Dear colleague,

Eight readings of supply current determine the capacitance of an output line of your 8-bit ramp-converter counter, the load of its clock, and the extra load of Gray encoding, once we know how many bits toggle per count. I derive that number first, then invert the readings and carry their errors through. The readings are made up for this exercise and rounded as data are, and the capacitances inferred from them belong to the model stated below.

## The counter and the readings

The counter advances once per clock period, at frequency $f$, and drives eight lines that carry the count to the converter's latches. One ramp is a full cycle of $2^8$ counts, including the step from the last word back to the first.

There are four modes. In the binary modes B1, B2 and B8 the lowest $m=1$, 2 or 8 bits count in natural binary and the others stay at zero, while the clock reaches all eight flip-flops. In mode G the eight lines follow the reflected Gray code. The supply is $V$ = 1.20 V, and each current is averaged over whole cycles, at a low frequency $f_l$ and a high frequency $f_h$.

| Mode | $I_l$ at 20 MHz (µA) | $I_h$ at 100 MHz (µA) |
|---|---|---|
| B1 | 6.09 | 24.27 |
| B2 | 7.22 | 30.33 |
| B8 | 8.47 | 36.24 |
| G | 6.86 | 28.52 |

Each reading has an independent random error of standard deviation $\sigma_I$ = 0.05 µA, rounding included. The ammeter also has a gain error common to all readings, with standard deviation $\sigma_g$ = 0.5 %. I take $V$ and $f$ as free of error.

## Toggles per count

A toggle is a change of one state bit in either direction. The activity is the number of toggles in a full cycle divided by the number of counts. Bits are numbered from $k=0$, the least significant.

In an $n$-bit binary counter, bit $k$ changes on those counts at which all the bits below it are 1. This happens once in $2^k$ counts, so the bit toggles $2^{n-k}$ times per cycle. The activity is the geometric sum

$$A_n=\frac{1}{2^n}\sum_{k=0}^{n-1}2^{n-k}=2-2^{1-n}. \tag{1}$$

Counting rises gives the same result. Every increment except the return to zero clears the trailing ones and raises one bit, and the return raises none. A cycle therefore has $2^n-1$ rises and, since it ends where it began, as many falls. For our modes $A_1=1$, $A_2=3/2$ and $A_8=2-2^{-7}$ = 1.9922. From here on I write $A$ for $A_8$.

The reflected Gray code starts from the one-bit list 0, 1. The list for $n+1$ bits is the $n$-bit list prefixed with 0, followed by the reversed $n$-bit list prefixed with 1. Suppose neighbours in the $n$-bit list differ in one bit. Then so do neighbours within each half of the new list. The two words at the junction differ in the prefix alone, and so do the last word and the first. By induction every count toggles one bit, and

$$A_G=1. \tag{2}$$

The construction also tells us which bits toggle. Leaving the return step aside, a newly added bit toggles once, and each later reflection doubles its number of toggles. The return step adds one toggle to the top bit. Thus bit $k$ toggles $2^{n-1-k}$ times per cycle for $k\le n-2$, and the top bit toggles twice.

## From toggles to current

The model has these premises:

- Every line has the same capacitance $C$ to ground, including the internal nodes that follow its bit. It swings fully between 0 and $V$ and settles within a clock period, without glitches or short-circuit current.
- A clock capacitance $C_c$ is charged and discharged once per count in every mode.
- In mode G the encoding logic draws an additional mean charge $DV$ per count, which defines a capacitance $D$.
- A static current $I_s$ flows. It may depend on the mode, but neither it nor any capacitance depends on $f$.

A rising line takes the charge $CV$ from the supply, and a falling line takes none. Half the toggles of a cycle are rises, so the mean current is

$$I=I_s+fVK, \tag{3}$$

where the switched capacitance per count, $K$, is

$$K_m=C_c+\tfrac12A_mC,\qquad K_G=C_c+D+\tfrac12C \tag{4}$$

in the binary modes and the Gray mode respectively.

## Removing the static current

Writing (3) at the two frequencies and solving gives, for each mode,

$$K=\frac{I_h-I_l}{V(f_h-f_l)},\qquad I_s=\frac{f_hI_l-f_lI_h}{f_h-f_l}. \tag{5}$$

| Mode | $K$ (fF) | $I_s$ (µA) |
|---|---|---|
| B1 | 189.4 | 1.54 |
| B2 | 240.7 | 1.44 |
| B8 | 289.3 | 1.53 |
| G | 225.6 | 1.45 |

One rule carries all the random errors. If the quantities $y_i$ have independent errors of common variance $\sigma^2$, the cross terms in a product of two linear combinations average to zero, and

$$\operatorname{cov}\Big(\sum_i a_iy_i,\ \sum_i b_iy_i\Big)=\sigma^2\sum_i a_ib_i. \tag{6}$$

Equal coefficients $a_i=b_i$ give a variance. Applied to (5), the rule yields

$$\sigma_K=\frac{\sqrt2\,\sigma_I}{V(f_h-f_l)},\qquad \sigma_{I_s}=\frac{\sigma_I\sqrt{f_l^2+f_h^2}}{f_h-f_l},$$

that is, 0.74 fF and 0.064 µA. The four static currents all lie within $\sigma_{I_s}$ of their mean, 1.49 µA, so the readings show no dependence of $I_s$ on the mode. The four values of $K$ come from separate readings, and their random errors are independent.

## The three capacitances

Modes B8 and G give two equations for three unknowns. Mode B1 supplies the third: it has the activity of the Gray code without the encoding logic. I hold B2 back as a check. Subtracting the equations (4) in pairs gives

$$C=\frac{2(K_8-K_1)}{A-1},\qquad C_c=\frac{AK_1-K_8}{A-1},\qquad D=K_G-K_1. \tag{7}$$

These are linear in the $K$, so (6) gives their random errors:

$$\sigma_C=\frac{2\sqrt2\,\sigma_K}{A-1},\qquad \sigma_{C_c}=\frac{\sqrt{A^2+1}}{A-1}\,\sigma_K,\qquad \sigma_D=\sqrt2\,\sigma_K. \tag{8}$$

A common gain error multiplies every $K$, and hence every capacitance in (7), by the same factor. To first order, a capacitance $P$ with random error $\sigma_P$ then has the total error $\sqrt{\sigma_P^2+\sigma_g^2P^2}$, while ratios of capacitances are unaffected. A constant offset of the ammeter cancels in $K$ and goes into $I_s$.

| Parameter | Value (fF) | Random error (fF) | Total error (fF) |
|---|---|---|---|
| Line, $C$ | 201.4 | 2.1 | 2.3 |
| Clock, $C_c$ | 88.7 | 1.7 | 1.7 |
| Encoding, $D$ | 36.2 | 1.0 | 1.1 |

The estimates share readings, so their random errors are correlated. From (6) and (7),

$$\operatorname{cov}(C,C_c)=-\frac{2(A+1)}{(A-1)^2}\,\sigma_K^2,\qquad \operatorname{cov}(C,D)=\frac{2\sigma_K^2}{A-1}. \tag{9}$$

The correlation coefficient of $C$ and $C_c$ is $-(A+1)/\sqrt{2(A^2+1)}$ = -0.95. An error that raises the inferred line load therefore tends to lower the inferred clock load.

Had you compared B8 with G and ascribed the whole difference to the toggles, you would have obtained

$$\frac{2(K_8-K_G)}{A-1}=C-\frac{2D}{A-1},$$

which is 128.3 fF. This estimate has the same random error as $C$, yet it falls short of $C$ by 35 times that error. Repeating those two modes would shrink the error bar and leave the bias in place.

## Reading the activity from the data

Mode B2 lets us treat the 8-bit activity as an unknown. Take $A_1=1$ and $A_2=3/2$ as known. Then (4) gives $K_2-K_1=C/4$, which calibrates the line load, and the data return the activity

$$\hat A=1+\frac{x}{2},\qquad x=\frac{K_8-K_1}{K_2-K_1}. \tag{10}$$

The gain cancels in $x$. The derivatives of $x$ with respect to $K_8$, $K_2$ and $K_1$ are $1$, $-x$ and $x-1$, each divided by $K_2-K_1$. To first order in the errors, (6) gives

$$\sigma_{\hat A}=\frac{\sigma_K\sqrt{1+x^2+(x-1)^2}}{2(K_2-K_1)}. \tag{11}$$

The readings yield $\hat A$ = 1.973 ± 0.017. This lies 1.1 standard errors below the value from (1), and 1.6 standard errors below 2, the limit of (1) for large $n$. Both are within two standard errors, so the data agree with (1) without resolving its term $2^{-7}$.

Averaging $N$ independent repetitions of every reading divides $\sigma_{\hat A}$ by $\sqrt N$. For $2^{-7}$ to amount to three standard errors you need $N\ge(3\cdot2^7\sigma_{\hat A})^2$, which means 44 repetitions.

## If the lines are unequal

Now drop the premise of equal lines and give line $k$ the capacitance $C_k$. The toggle counts of the individual bits turn (4) into

$$K_m=C_c+\frac12\sum_{k=0}^{m-1}2^{-k}C_k,\qquad K_G=C_c+D+\frac12\left(\sum_{k=0}^{6}2^{-k-1}C_k+2^{-7}C_7\right).$$

Define a mean over lines 1 to 7, with weights that sum to one:

$$\bar C=\frac{1}{A-1}\sum_{k=1}^{7}2^{-k}C_k.$$

Then $K_8-K_1=(A-1)\bar C/2$ and $K_2-K_1=C_1/4$, while $K_G=C_c+D+(C_0+\bar C)/4+2^{-9}(C_7-\bar C)$. With hats marking what (7) and (10) return from error-free readings,

$$\hat C=\bar C,\qquad \hat C_c=C_c+\frac{C_0-\bar C}{2},$$

$$\hat D=D-\frac{C_0-\bar C}{4}+2^{-9}(C_7-\bar C),\qquad \hat A=1+(A-1)\frac{\bar C}{C_1}. \tag{12}$$

If we accept (1), the check with B2 becomes a measurement of line 1 against the mean: $C_1/\bar C=(A-1)/(\hat A-1)$ = 1.020 ± 0.018, where the relative error is $\sigma_{\hat A}/(\hat A-1)$. By (12), a line 1 lighter than the mean by the fraction $2^{-7}$ would give $\hat A=2$. To resolve the last term of (1), you therefore need to know this ratio independently to better than that fraction, as well as to repeat the readings.

Line 0 escapes the check. Raising $C_0$ by any amount $\delta$, lowering $C_c$ by $\delta/2$ and raising $D$ by $\delta/4$ leaves all four $K$ unchanged, so no precision in these modes can detect such a change. Suppose line 0 exceeds seven otherwise equal lines by an assumed 10 %. The inferred clock load is then too high by 10.1 fF and the inferred encoding load too low by 5.0 fF. Both shifts exceed the total errors in the table, so the quoted $C_c$ and $D$ rest on the premise that line 0 is loaded like the rest.

## Energy per ramp

A ramp lasts $2^8/f$. Multiplying the dynamic part of (3) by this time and by $V$ gives the dynamic energy per ramp,

$$W=2^8V^2K.$$

It is 106.6 pJ in mode B8 and 83.2 pJ in mode G. These values use the measured $K$ directly and hold for unequal lines too. The Gray code saves 23.46 pJ per ramp, with a random error $2^8V^2\sqrt2\,\sigma_K$ = 0.38 pJ and a total error of 0.40 pJ.

For equal lines, the saving in switched capacitance is

$$K_8-K_G=\tfrac12(A-1)C-D. \tag{13}$$

If you compute its error from the fitted parameters, keep the covariance (9). The two terms contribute $2\sigma_K^2$ each to the variance and their covariance contributes $-2\sigma_K^2$, which restores the $2\sigma_K^2$ of the direct difference. Dropping the covariance would overstate the random error by a factor $\sqrt2$.

The ratio of Gray to binary dynamic energy is $\eta=K_G/K_8$ = 0.780, with a first-order error $\sigma_K\sqrt{1+\eta^2}/K_8$ = 0.003. It exceeds the ratio of the activities, $1/A$ = 0.502, because the clock load is paid in both modes and the encoding load in mode G.

Finally, let the line load vary at fixed $D$. By (13), the Gray code takes less dynamic energy than the binary code when $C$ exceeds

$$C^*=\frac{2D}{A-1}.$$

The readings give $C^*$ = 73.1 fF, with a random error $2\sigma_D/(A-1)$ = 2.1 fF. Your lines, at 201.4 fF, carry 2.8 times this break-even load.

The dynamic energy per ramp, $W$, is plotted below against the load $C$ of equal lines, with $V$ = 1.20 V, $C_c$ = 88.7 fF and $D$ = 36.2 fF held fixed. The Gray curve starts higher by the encoding energy $2^8V^2D$ = 13.4 pJ, but the binary curve rises $A$ times as steeply and overtakes it at $C^*$. At the load of your lines, the gap between them is the measured saving of 23.46 pJ.

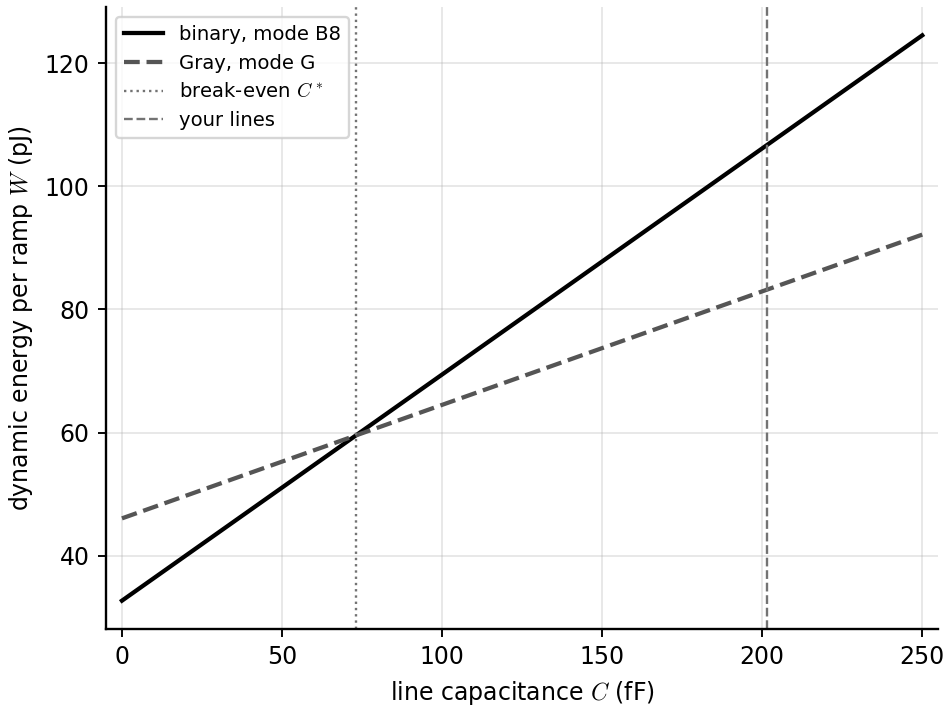

